\section*{Mean voltage of a collisionless rf sheath}

A planar sheath lies between a plasma at $x=0$ and an electrode at $x=s_m$. The chain below derives its time-averaged voltage $\bar V$ from the amplitude $J_1$ of the rf current density. The premises are these.

\begin{itemize}
\item Ions carry charge $+e$ and have mass $M$. They enter at $x=0$ with density $n_0$ and the Bohm speed $u_B=\sqrt{kT_e/M}$, where $kT_e$ is the electron thermal energy. In the sheath they neither collide nor are created, and they move in the time-averaged field.
\item Electrons end at a sharp edge $x=s(t)$. For $x<s$ their density equals the ion density $n(x)$ and the field is zero. For $x>s$ there are no electrons.
\item The current density, counted positive toward the electrode, is $-J_1\sin\theta$ with $\theta=\omega t$. For $x>s$ it is taken to be displacement current, so particle currents are left out of the rf current balance.
\item The edge is at $s=0$ for $\theta=0$ and touches the electrode, $s=s_m$, for $\theta=\pi$.
\end{itemize}

The mean potential $\bar\Phi(x)$ is zero at $x=0$, and $\bar V=-\bar\Phi(s_m)$ is positive when the plasma is positive relative to the electrode.

\subsection*{Problem 1: How the current moves the electron edge}

Find the ion charge per area between $x=0$ and the electron edge as a function of $\theta$, without knowing $n(x)$.

\paragraph{Solution.} For $x>s$ Gauss's law with $E=0$ at the edge gives
\begin{equation}
E(x,t)=\frac{e}{\varepsilon_0}\int_{s(t)}^{x} n(x')\,dx'. \label{gauss}
\end{equation}
The ions follow the mean field, so $n$ does not depend on time. The time derivative therefore acts on the lower limit.

\textbf{Predict:} does the field at a fixed point rise or fall while the edge moves toward the electrode?

It falls, because less ion charge is left uncovered between the edge and the point:
\begin{equation}
\varepsilon_0\frac{\partial E}{\partial t}=-e\,n(s)\frac{ds}{dt}=-J_1\sin\omega t .
\end{equation}
With $\theta=\omega t$ this becomes
\begin{equation}
e\,n(s)\frac{ds}{d\theta}=\frac{J_1}{\omega}\sin\theta , \label{edge}
\end{equation}
and integration from $\theta=0$, where $s=0$, gives
\begin{equation}
e\int_0^{s(\theta)}n\,dx=\frac{J_1}{\omega}\,(1-\cos\theta). \label{charge}
\end{equation}
The right side is even in $\theta$ and grows from $0$ to $\pi$. The edge thus moves out during half a period and retraces its path during the other half. At $\theta=\pi$ the covered charge is the whole ion charge of the sheath, $2J_1/\omega$ per area, whatever the density profile.

\subsection*{Problem 2: The mean field}

Label each position by the phase $\phi$ at which the outgoing edge reaches it: $x=s(\phi)$ with $0\le\phi\le\pi$. Find the mean field $\bar E$ as a function of $\phi$.

\paragraph{Solution.} \textbf{Predict:} during which part of the period does the point labelled $\phi$ feel a field?

It does so while the edge lies on its plasma side, that is for $|\theta|<\phi$. Subtracting the charge (\ref{charge}) at phase $\theta$ from that at phase $\phi$ turns (\ref{gauss}) into
\begin{equation}
E=\frac{J_1}{\varepsilon_0\omega}\,(\cos\theta-\cos\phi),\qquad |\theta|<\phi , \label{inst}
\end{equation}
and $E=0$ for $\phi<|\theta|\le\pi$. The average over one period is
\begin{equation}
\bar E=\frac{1}{2\pi}\int_{-\phi}^{\phi}\frac{J_1}{\varepsilon_0\omega}(\cos\theta-\cos\phi)\,d\theta
=\frac{J_1}{\pi\varepsilon_0\omega}\,(\sin\phi-\phi\cos\phi). \label{mean}
\end{equation}
The bracket vanishes at $\phi=0$ and has the derivative $\phi\sin\phi$, which is positive inside the interval. The mean field therefore grows from zero at the plasma to $J_1/(\varepsilon_0\omega)$ at the electrode.

\subsection*{Problem 3: The ions thin out}

Express the ion density, the mean potential and the spacing $dx/d\phi$ through the scaled ion speed $w=u/u_B$.

\paragraph{Solution.} \textbf{Predict:} the mean field speeds the ions up toward the electrode. What happens to their density?

It drops, because the flux $nu=n_0u_B$ is conserved:
\begin{equation}
n=\frac{n_0}{w}. \label{density}
\end{equation}
Energy conservation in the mean potential reads
\begin{equation}
\tfrac12Mu^2+e\bar\Phi=\tfrac12Mu_B^2 .
\end{equation}
With $Mu_B^2=kT_e$ it gives
\begin{equation}
\bar\Phi=\frac{kT_e}{2e}\,(1-w^2). \label{pot}
\end{equation}
Inserting (\ref{density}) into (\ref{edge}), with $s$ replaced by the position $x$ and $\theta$ by its label $\phi$, yields
\begin{equation}
\frac{dx}{d\phi}=s_0\,w\sin\phi,\qquad s_0=\frac{J_1}{e n_0\omega}. \label{dx}
\end{equation}
The length $s_0$ is the amplitude with which the edge would oscillate in ions of uniform density $n_0$. Where $w$ exceeds 1 the edge must travel farther to cover the same charge.

\subsection*{Problem 4: One equation for the ion speed}

Combine the mean field with the ion motion and solve for $w(\phi)$.

\paragraph{Solution.} The potential obeys $d\bar\Phi/d\phi=-\bar E\,dx/d\phi$. The left side follows from (\ref{pot}), the right side from (\ref{mean}) and (\ref{dx}):
\begin{equation}
-\frac{kT_e}{e}\,w\frac{dw}{d\phi}
=-\frac{J_1s_0}{\pi\varepsilon_0\omega}\,(\sin\phi-\phi\cos\phi)\,w\sin\phi .
\end{equation}

\textbf{Predict:} the unknown $w$ stands on both sides. Will the equation be nonlinear?

No: the factor $w$ is positive and cancels. What remains is a plain integration,
\begin{equation}
\frac{dw}{d\phi}=H\sin\phi\,(\sin\phi-\phi\cos\phi), \label{ode}
\end{equation}
with the dimensionless number
\begin{equation}
H=\frac{J_1^2}{\pi\varepsilon_0\,kT_e\,n_0\,\omega^2}=\frac{s_0^2}{\pi\lambda_D^2},
\qquad \lambda_D^2=\frac{\varepsilon_0kT_e}{n_0e^2}. \label{H}
\end{equation}
Here $\lambda_D$ is the Debye length at the plasma edge. The two integrals needed are
\begin{equation}
\int_0^\phi\sin^2 t\,dt=\frac{\phi}{2}-\frac{\sin2\phi}{4}
\end{equation}
and
\begin{equation}
\int_0^\phi t\sin t\cos t\,dt=-\frac{\phi\cos2\phi}{4}+\frac{\sin2\phi}{8}.
\end{equation}
Their difference, with $w(0)=1$, gives
\begin{equation}
w(\phi)=1+H\left(\frac{\phi}{2}+\frac{\phi\cos2\phi}{4}-\frac{3\sin2\phi}{8}\right). \label{w}
\end{equation}

\subsection*{Problem 5: The mean voltage}

Evaluate $\bar V$, and show that it is also the time average of the instantaneous sheath voltage.

\paragraph{Solution.} The electrode has the label $\phi=\pi$. There the sine in (\ref{w}) vanishes and the cosine is 1, so
\begin{equation}
w(\pi)=1+\frac{3\pi H}{4}.
\end{equation}

\textbf{Predict:} the speed at the electrode is linear in $H$. Which powers of $H$ will the voltage contain?

The voltage follows the kinetic energy, hence the square of the speed. The constant term cancels against the entry energy, and the first and second powers remain:
\begin{equation}
\bar V=\frac{kT_e}{2e}\left[w(\pi)^2-1\right]
=\frac{kT_e}{e}\left(\frac{3\pi H}{4}+\frac{9\pi^2H^2}{32}\right). \label{V}
\end{equation}

The instantaneous voltage is the integral of $E(x,t)$ from $x=0$ to the fixed position $s_m$. Averaging over time and integrating over $x$ may be exchanged, since the field is bounded and both ranges are finite. The average is therefore
\begin{equation}
\frac{1}{2\pi}\int_{-\pi}^{\pi}\!\int_0^{s_m}E\,dx\,d\theta=\int_0^{s_m}\bar E\,dx=\bar V .
\end{equation}
Energy conservation also fixes the energy of the ions at the electrode as $\tfrac12kT_e+e\bar V$.

\subsection*{Problem 6: Where the fourth power comes from}

Find the limiting laws of $\bar V$ for small and large $H$, the local exponent of $J_1$, and the reason for the fourth power. Keep $n_0$, $T_e$ and $\omega$ fixed when $J_1$ changes.

\paragraph{Solution.} The abbreviation $a=3\pi H/4$ shortens (\ref{V}) to
\begin{equation}
\bar V=\frac{kT_e}{e}\left(a+\frac{a^2}{2}\right). \label{Va}
\end{equation}
For $H\ll1$ the linear term leads. With (\ref{H}) it is
\begin{equation}
\bar V\simeq\frac{3J_1^2}{4e\varepsilon_0n_0\omega^2},
\end{equation}
in which the temperature has cancelled.

\textbf{Predict:} for $H\gg1$, will a hotter plasma raise or lower the voltage at fixed current?

The quadratic term carries $T_e$ once in the numerator and twice in the denominator. Higher temperature lowers the voltage:
\begin{equation}
\bar V\simeq\frac{9\,J_1^4}{32\,e\,\varepsilon_0^2\,n_0^2\,kT_e\,\omega^4}. \label{four}
\end{equation}
This is the fourth-power law, $\bar V\propto J_1^4/(\omega^4n_0^2T_e)$. The linear term divided by the quadratic one is $2/a=8/(3\pi H)$, which tends to zero as $H$ grows.

Between the limits the exponent follows from $a\propto J_1^2$:
\begin{equation}
\frac{d\ln\bar V}{d\ln J_1}=2\,\frac{d\ln\bar V}{d\ln a}=\frac{4(1+a)}{2+a}. \label{exp}
\end{equation}
It rises from 2 at $a\to0$ to 4 at $a\to\infty$.

The sheath width explains the high power. Integrating (\ref{dx}) with (\ref{w}) gives
\begin{equation}
s_m=s_0\int_0^\pi w\sin\phi\,d\phi=s_0\left(2+\frac{5\pi H}{12}\right). \label{width}
\end{equation}
For large $H$ the width grows as $s_0H\propto J_1^3$, while the mean field (\ref{mean}) at a given $\phi$ grows as $J_1$. Their product grows as $J_1^4$. Three of the four powers thus come from the widening of the sheath: one from $s_0$ and two from the thinning of its ions, which brings in the factor $H$.

\subsection*{Problem 7: How many periods does an ion see?}

The derivation let the ions respond to the mean field. Find the transit time $\tau$ of an ion and express it in rf periods.

\paragraph{Solution.} \textbf{Predict:} at fixed $n_0$, $T_e$ and $\omega$, a larger $J_1$ makes the sheath wider and the ions faster. Which effect wins in the transit time?

The widening wins. The factor $w$ enters the path element (\ref{dx}) and the speed $u=u_Bw$ alike and cancels, while the length $s_0\propto J_1$ remains:
\begin{equation}
\tau=\int_0^{s_m}\frac{dx}{u}=\frac{s_0}{u_B}\int_0^\pi\sin\phi\,d\phi=\frac{2s_0}{u_B}. \label{tau}
\end{equation}
Division by the period $2\pi/\omega$ gives the number of periods
\begin{equation}
N=\frac{\omega\tau}{2\pi}=\frac{J_1}{\pi e n_0u_B}. \label{N}
\end{equation}
The denominator is $\pi$ times the ion current density $en_0u_B$. At fixed $J_1$, $n_0$ and $u_B$, the count does not depend on the frequency.

\subsection*{Problem 8: A xenon discharge}

A capacitive reactor runs with xenon as process gas at 13.56 MHz. The density at the plasma edge of the sheath is 10¹⁶ m$^{-3}$, and the ions are Xe$^+$ of mass 131.29 amu. Assume an electron thermal energy $kT_e$ of 3 eV and a current amplitude $J_1$ of 80 A/m$^2$. Find $\bar V$, compare it with the fourth-power term, and find the current amplitude that doubles the voltage. The results belong to this model sheath with its assumed inputs.

\paragraph{Solution.} The lengths come first. From (\ref{dx}) and (\ref{H}), $s_0$ is 0.586 mm and $\lambda_D$ is 0.129 mm. The parameter $H$ is then 6.59, and $a=3\pi H/4$ is 15.5.

\textbf{Predict:} which term of (\ref{Va}) is larger here?

The quadratic term is larger, because $a$ exceeds 2. The contributions and the resulting sheath quantities are:

\begin{center}
\begin{tabular}{ll}
Linear term of $\bar V$ & 46.6 V\\
Quadratic term of $\bar V$ & 362 V\\
Mean voltage $\bar V$ & 409 V\\
Sheath width $s_m$ & 6.23 mm\\
Ion energy at the electrode & 410 eV
\end{tabular}
\end{center}

The fourth-power term alone supplies a fraction 0.886 of the mean voltage. The local exponent (\ref{exp}) is 3.77.

\textbf{Predict:} if the current amplitude is doubled, will the voltage rise by more or less than a factor of 16?

It rises by less, because the exponent stays below 4. Doubling $J_1$ multiplies $a$ by 4, and (\ref{Va}) gives the factor
\begin{equation}
\frac{4a+8a^2}{a+a^2/2}=\frac{8(1+2a)}{2+a},
\end{equation}
which here equals 14.6.

To double the voltage instead, solve (\ref{Va}) for the positive root at a target voltage $V'$:
\begin{equation}
a'=\sqrt{1+\frac{2eV'}{kT_e}}-1,\qquad J_1'=J_1\sqrt{\frac{a'}{a}} .
\end{equation}
With $V'=2\bar V$ the amplitude is 96.0 A/m$^2$, a factor 1.200 above the first value. The pure fourth-power law would ask for the smaller factor $2^{1/4}$, or 1.189.

The current amplitude $J_1$ is varied in the plot of $\bar V$ and the two terms of (\ref{Va}), while the frequency stays at 13.56 MHz, $n_0$ at 10¹⁶ m$^{-3}$ and $kT_e$ at 3 eV. The mean voltage follows the linear term at small amplitudes and bends over to the steeper fourth-power line at large ones. The two terms are equal at $a=2$, which corresponds to 28.7 A/m$^2$.

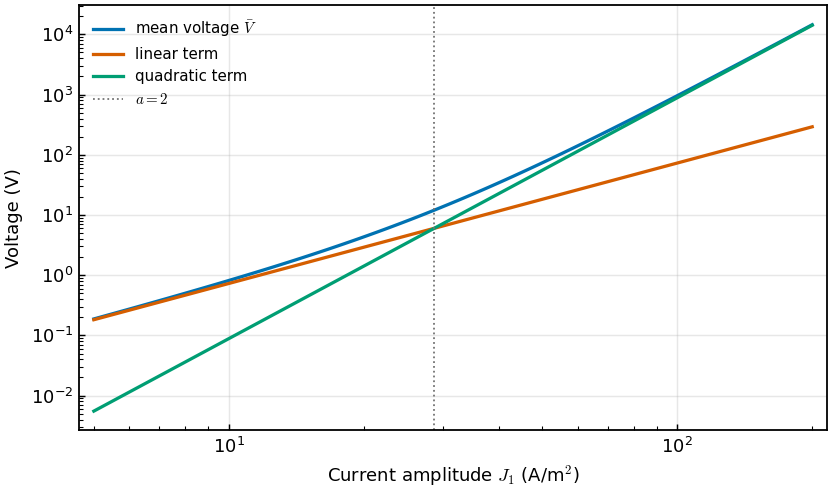

The premise about the ions can be tested with (\ref{N}). The Bohm speed is 1.48 km/s and the transit time is 789 ns. An ion therefore crosses the sheath in 10.7 periods. This is more than ten, so each ion samples the oscillating field over many cycles, as the use of the mean field requires.